# Thickness ratio of a converted oxide layer

**The statement.** A flat oxide film of thickness $h_{old}$ is fully converted to another oxide. Its lateral area is fixed, both layers are dense and stoichiometric, and all oxygen of the old oxide, with no other oxygen, ends up in the new one. If $n_{old}$ formula units become $n_{new}$, then

$$\frac{h_{new}}{h_{old}}=\frac{n_{new}V_{new}}{n_{old}V_{old}},$$

where $V$ is the volume per mole of formula units.

**Where the coefficients come from.** For ZnO and trimethylaluminium, take dimethylzinc as the product that leaves:

3 ZnO + 2 Al(CH₃)₃ → Al₂O₃ + 3 Zn(CH₃)₂.

Zn, O, Al and methyl groups balance. The precursor brings no oxygen, so three ZnO supply one Al₂O₃: $n_{old}=3$, $n_{new}=1$.

**The smallest model: three oxygen atoms.** Let the ZnO film be wurtzite with its $c$ axis normal to the surface. The compiled room-temperature values for the bulk solid are $a$ = 3.25 Å and $c$ = 5.207 Å (arXiv:1206.3780). The hexagonal cell has base area $s=\tfrac{\sqrt3}{2}a^2$, height $c$ and two formula units. A column of cross-section $s$ therefore holds one ZnO per height $c/2$, and the volume per unit is

$$v_Z=\frac{sc}{2}=\frac{\sqrt3}{4}a^2c.$$

Three units form the smallest block that converts to a whole number of Al₂O₃ units.

For the product, assume a mass density $\rho$ = 3.0 g/cm³. With atomic masses of 26.982 amu for Al and 15.999 amu for O, one Al₂O₃ of mass $m_A$ occupies $v_A=m_A/\rho$ = 56.4 Å³, against $v_Z$ = 23.8 Å³.

| Block | Zn | Al | O | Height | Value (nm) |
|---|---|---|---|---|---|
| before | 3 | 0 | 3 | $3c/2$ | 0.781 |
| after | 0 | 2 | 3 | $v_A/s$ | 0.617 |

The closed form is

$$r=\frac{h_{new}}{h_{old}}=\frac{v_A}{3v_Z}=\frac{4v_A}{3\sqrt3\,a^2c},$$

which gives $r$ = 0.790. The area $s$ cancels between the two heights. In this model the layer shrinks.

**Comparison with the general statement.** Multiplying both volumes by Avogadro's number gives $V(\mathrm{Al_2O_3})$ = 34.0 cm³/mol and $V(\mathrm{ZnO})$ = 14.3 cm³/mol. The factor cancels, so one third of $V(\mathrm{Al_2O_3})/V(\mathrm{ZnO})$ is the same $r$.

**What the ratio compares.** Let a formula unit contain $o$ oxygen atoms. Conservation reads $n_{old}o_{old}=n_{new}o_{new}$, hence

$$\frac{h_{new}}{h_{old}}=\frac{V_{new}/o_{new}}{V_{old}/o_{old}}.$$

The thickness ratio is the ratio of volumes per oxygen atom. When three SiO₂ become two Al₂O₃, with six oxygen atoms on each side, it is two thirds of $V(\mathrm{Al_2O_3})/V(\mathrm{SiO_2})$.

**Why metal atoms must not be counted instead.** Suppose each Zn were replaced by one Al. Three ZnO would then yield $3/2$ Al₂O₃, and the ratio would be $3r/2$ = 1.18: swelling instead of shrinkage. That product needs $9/2$ oxygen atoms per block, but the block holds three.

**Why the whole volume change appears in the height.** The area is fixed by premise, so height is proportional to volume. If all three edges of a free block scaled by one factor $\lambda$ instead, then $\lambda^3=r$ and the height ratio would be $r^{1/3}$ = 0.924.

**How the assumed density enters.** Since $r=m_A/(3\rho v_Z)$, the ratio falls as $1/\rho$. It equals one at

$$\rho^*=\frac{m_A}{3v_Z},$$

which is 2.37 g/cm³. A denser product layer is thinner than the ZnO it replaces; a less dense one is thicker.

The thickness ratio $r$ is plotted against the density $\rho$ of the alumina layer, with the ZnO lattice constants held at $a$ = 3.25 Å and $c$ = 5.207 Å. The curve falls through one at $\rho^*$, where swelling gives way to shrinkage, and passes through 0.790 at the assumed density of 3.0 g/cm³.

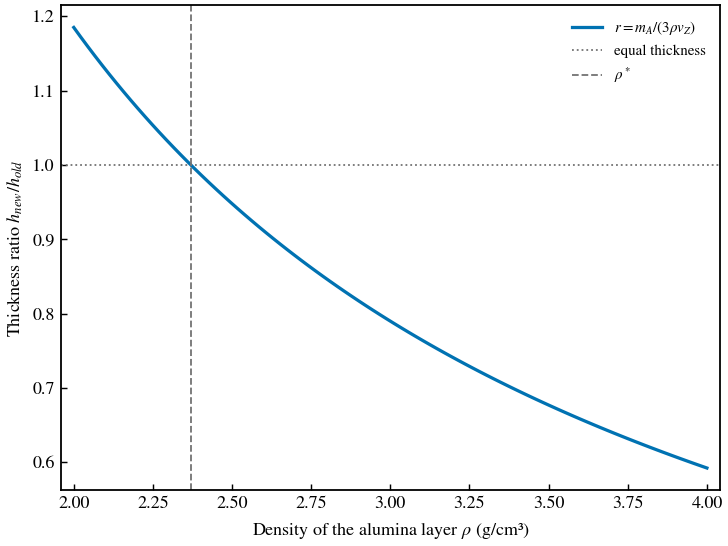

**Partial conversion.** Stack $M$ blocks and convert the top $K$. With $x=K/M$, the total height is

$$h=Kh_{new}+(M-K)h_{old}=Mh_{old}\,[1-x(1-r)].$$

The ratio $r$ thus applies to the converted part, while the whole film changes by the factor in brackets. For $M=4$ and $K=1$ that factor is 0.947.

**Alumina removed is not ZnO lost.** Let a following step strip all the alumina and no ZnO. If the stripped layer had thickness $t_A$, the ZnO consumed had thickness

$$d_Z=\frac{t_A}{r}.$$

For one block, 0.617 nm of alumina is stripped, but the film ends 0.781 nm thinner than before conversion. The difference, $h_{old}-h_{new}$ = 0.164 nm, was already lost in height during the conversion step.